**Fermi-surface projection bound for a molybdenum boundary joining 110 and 111 grains**

**Premises and the bound**

Two crystalline grains meet at a flat boundary that conserves the wave vector k parallel to its plane. Electrons are independent quasiparticles, cross the boundary elastically, and carry two equivalent spin states that do not mix. Each grain is joined to its own reservoir without further scattering. The conductance per area g is the two-terminal, linear-response value between these reservoirs.

At given k and energy, let M₁ and M₂ be the numbers of propagating modes per spin that carry current from the first grain towards the second, counted in each grain. Let t be the M₂ × M₁ matrix of transmission amplitudes between modes normalised to unit flux, and r the matching reflection matrix. Flux conservation gives

t†t + r†r = 1.

Since r†r has no negative eigenvalue, every eigenvalue of t†t lies between 0 and 1. The rank of t is at most min(M₁, M₂), so at most that many eigenvalues differ from zero. Hence

Tr t†t ≤ min(M₁, M₂).

The Landauer formula assigns 2e²/h to each unit of transmission, spin included. A boundary of large area has one allowed k per (2π)²/area, and at zero temperature

g ≤ g_max = (2e²/h) ∫ d²k/(2π)² min(M₁, M₂).

Equality holds when, for almost every k, min(M₁, M₂) transmission eigenvalues equal 1. The surplus modes of the richer grain are then reflected.

If the boundary scatters k, the same rank argument applies to the whole transmission matrix. The ceiling becomes the smaller of the two integrals ∫M₁ and ∫M₂. This is at least as large as ∫min(M₁, M₂), so breaking momentum conservation can raise the ceiling.

**A model for the 110/111 pair**

A bcc lattice of cube edge a has a primitive surface cell of area a²/√2 in a 110 plane and √3 a² in a 111 plane. The ratio √6 is irrational. A common two-dimensional superlattice would need a rational ratio, so the unstrained planes have none at any twist. The model therefore takes the boundary as uniform along its plane, which conserves k without adding reciprocal-lattice vectors.

The Fermi surface is also a model assumption: one electron pocket centred at zero wave vector, with cubic symmetry and energy

E = w(|k_x| + |k_y| + |k_z|)

along the cube axes of each grain. The surface E = μ is an octahedron whose corners lie at distance q = μ/w from the centre. Here μ is the chemical potential measured from the pocket's minimum. The numbers below use an assumed q = 10 nm⁻¹ and an assumed μ = 1 eV. They belong to this model and are not a calculation of molybdenum's band structure.

A line along the boundary normal that passes through the interior of a convex Fermi surface crosses it once with forward velocity. Thus M = 1 inside the surface's projection and M = 0 outside, and the integral of min(M₁, M₂) is the area common to the two projections.

- In the 110 grain the projection is a rhombus. Its half-diagonals are q, along [001], and q/√2. Its area is √2 q².
- In the 111 grain the projection is a regular hexagon. Its corners lie at √(2/3) q and its sides at q/√2 from the centre. Its area is √3 q².

**Dimensional analysis**

At zero temperature q is the one scale of length in the projections. The common area is therefore q² s(φ), where s is dimensionless and φ is the twist between the rhombus's long diagonal and the nearest normal to a hexagon side. That normal is an in-plane ⟨110⟩ direction of the 111 grain. The symmetries of the two figures reduce the twist to 0 ≤ φ ≤ π/6.

Temperature adds the ratio x = μ/(k_B T), and imperfect transmission adds a factor τ. If τ is the same for all common modes and energies,

g = (2e²/h) (q²/4π²) s(φ) Θ(x) τ, with Θ(∞) = 1 and 0 ≤ τ ≤ 1.

At fixed φ, x and τ the conductance varies as q² for small and large pockets alike, with no crossover in q. Doubling q multiplies g by 4.

**Twist: the two regimes**

Set q = 1 for the geometry. The short corners of the rhombus lie at distance 1/√2, equal to the distance of the hexagon's sides, so they never pass outside. What is lost from the rhombus lies at its two long tips.

Near φ = 0 one hexagon side cuts each tip. The tip extends beyond that side by cos φ − 1/√2. Following the two rhombus edges to the cut gives a triangle of area

(cos φ − 1/√2)² / [√2 (cos²φ − ½ sin²φ)].

Subtracting two such triangles from √2 yields

s(φ) = √2 {1 − (cos φ − 1/√2)² / (cos²φ − ½ sin²φ)}.

To second order in φ,

s(φ) = 2 − 1/√2 + (2 − 5√2/4) φ² + … .

The coefficient of φ² is positive, so φ = 0 is a local minimum.

Near the other end put η = π/6 − φ. A hexagon corner now lies inside the rhombus near each tip, and the two sides meeting there both remove area. Split the lost region along the line from tip to corner, and define

u(η) = [cos(π/6 − η) − 1/√2] / [cos(π/6 − η) − sin(π/6 − η)/√2],

v(η) = [1 − √(2/3) cos η]/√2 + √(2/3) sin η.

The two triangles at one tip have areas u(η)v(η)/2 and u(−η)v(−η)/2. With two tips,

s = √2 − u(η)v(η) − u(−η)v(−η).

Writing p = √6 − 1 and expanding to second order gives

s = √2 (3√6 − 4)/(6 − √6) − [2(p − 1)(2p − 1)/(√3 p³)] η² + … .

This end is a local maximum.

The regimes meet when the hexagon corner reaches a rhombus edge:

√(2/3)(cos η + √2 sin η) = 1.

Its solution is η_c = arctan √2 − π/4, or

φ_c = 5π/12 − arctan √2 = 20.3°.

For φ ≤ φ_c the second side removes nothing that the first has not already removed, and the one-side formula applies. For φ ≥ φ_c the two-side formula applies.

The common area rises throughout the reduced range of twist, from s = 1.293 at φ = 0 to 1.334 at φ = π/6, and beyond φ_c it falls below the continued one-side formula. The plot shows s(φ), the common area in units of q², together with the one-side formula over the whole range; the vertical line marks φ_c = 20.3°.

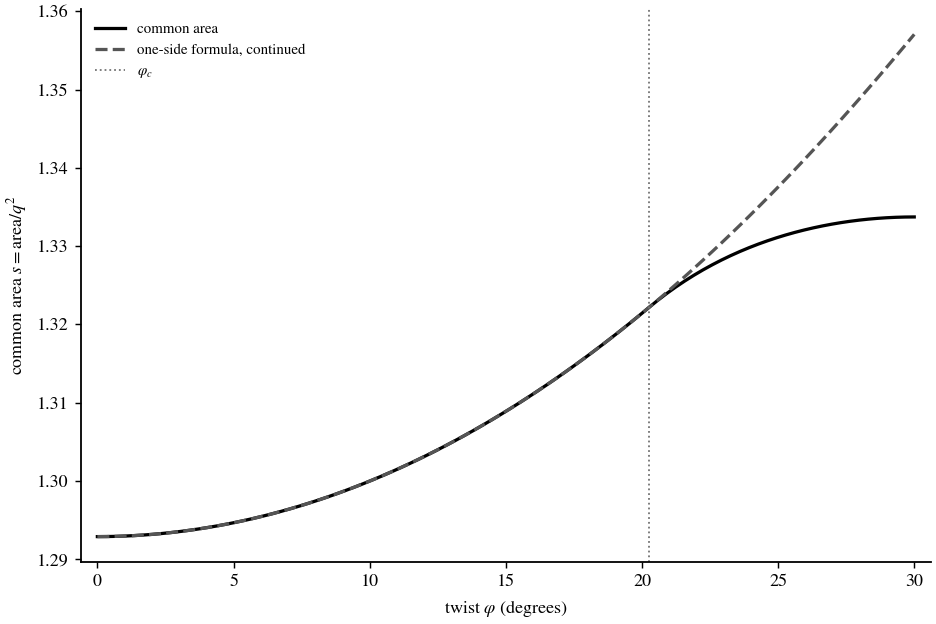

**Temperature: small and large k_B T/μ**

Hold μ and w fixed. At energy E > 0 the common area is s(φ)E²/w². Averaging it with minus the energy derivative of the Fermi function gives Θ = J(x)/x², where

J(x) = ∫ from −x to ∞ of (x + y)² / [4 cosh²(y/2)] dy.

Extending the lower limit to −∞ gives x² + π²/3. The added piece equals J(−x), by the substitution y → −y, so

J(x) = x² + π²/3 − J(−x).

For x > 0 the weight in J(−x) is smaller than e^(−y), which gives 0 < J(−x) < 2e^(−x). At low temperature

Θ = 1 + (π²/3)(k_B T/μ)² + … ,

with an exponentially small remainder.

At high temperature x is small. Symmetry gives J(0) = π²/6, and differentiation gives J′(0) = 2 ln 2. Hence

J(x) = π²/6 + 2x ln 2 + … ,

and the thermal bound grows as (k_B T)² at fixed μ. Equating the leading forms x² and π²/6 puts the crossover at k_B T = √6 μ/π. For the assumed μ this is 0.780 eV.

**Transmission: weak, matched and strong coupling**

To show how the bound is approached, give each common pair of modes an assumed dimensionless coupling b > 0, independent of k and energy. With σ the matrix that exchanges the two grains, a unitary scattering matrix is

S = (1 + ibσ)⁻¹(1 − ibσ).

Because σ² = 1, its off-diagonal element is −2ib/(1 + b²), and

τ = 4b²/(1 + b²)² = sech²(ln b).

The limits and their first corrections are:

- weak coupling, b → 0: τ = 4b²(1 − 2b² + …);
- matched coupling, b → 1: τ = 1 − (ln b)² + …;
- strong coupling, b → ∞: τ = (4/b²)(1 − 2/b² + …).

The bound is reached at b = 1. Transmission is one half at b = √2 − 1 and b = √2 + 1, which mark the crossovers into the weak and strong regimes.

**Numbers for the boundary**

The zero-temperature bounds for perfect transmission of the common modes are:

- φ = 0: s = 1.293, g_max = 2.54 × 10¹⁴ S/m²;
- φ = φ_c: s = 1.322, g_max = 2.59 × 10¹⁴ S/m²;
- φ = π/6: s = 1.334, g_max = 2.62 × 10¹⁴ S/m².

At φ = 0 the smallest two-terminal resistance times area is 3.94 × 10⁻¹⁵ Ω m². This includes the contact resistance to the reservoirs: two identical, aligned grains with perfect transmission also have a finite 1/g.

The 110 grain alone supplies modes over the area √2 q². Momentum mismatch at φ = 0 leaves the fraction 0.914 of them available. A boundary that scatters k has a ceiling higher by the factor 1.09.

At 293 K the thermal correction to the bound is 0.210 percent. With an assumed coupling b = 0.5, the transmission is τ = 0.640, and at φ = 0 the model conductance is 1.63 × 10¹⁴ S/m².

**Thermal expansion against thermal population**

Thermal expansion supplies a competing temperature dependence. Let both grains expand freely and isotropically, keep μ fixed, and assume that w grows in proportion to a. Then q varies as 1/a and g_max as Θ/a². With α = d(ln a)/dT, and with J(−x) omitted,

d(ln g_max)/dT = −2α + 2BT/(1 + BT²), where B = π²k_B²/(3μ²).

Setting this to zero gives the crossover chemical potential

μ_× = πk_B √[T(1 − αT)/(3α)].

For molybdenum the compiled linear expansion coefficient is 4.8 ppm/K at 293 K (Kaye and Laby Online). The model then gives μ_× = 1.22 eV. Below μ_× thermal population prevails and the bound rises with temperature; above it expansion prevails and the bound falls.

The assumed μ lies below the crossover. The logarithmic slope is 4.69 × 10⁻⁶ K⁻¹ at this temperature. The omitted J(−x) is smaller than 1.26 × 10⁻¹⁷, compared with x² = 1570.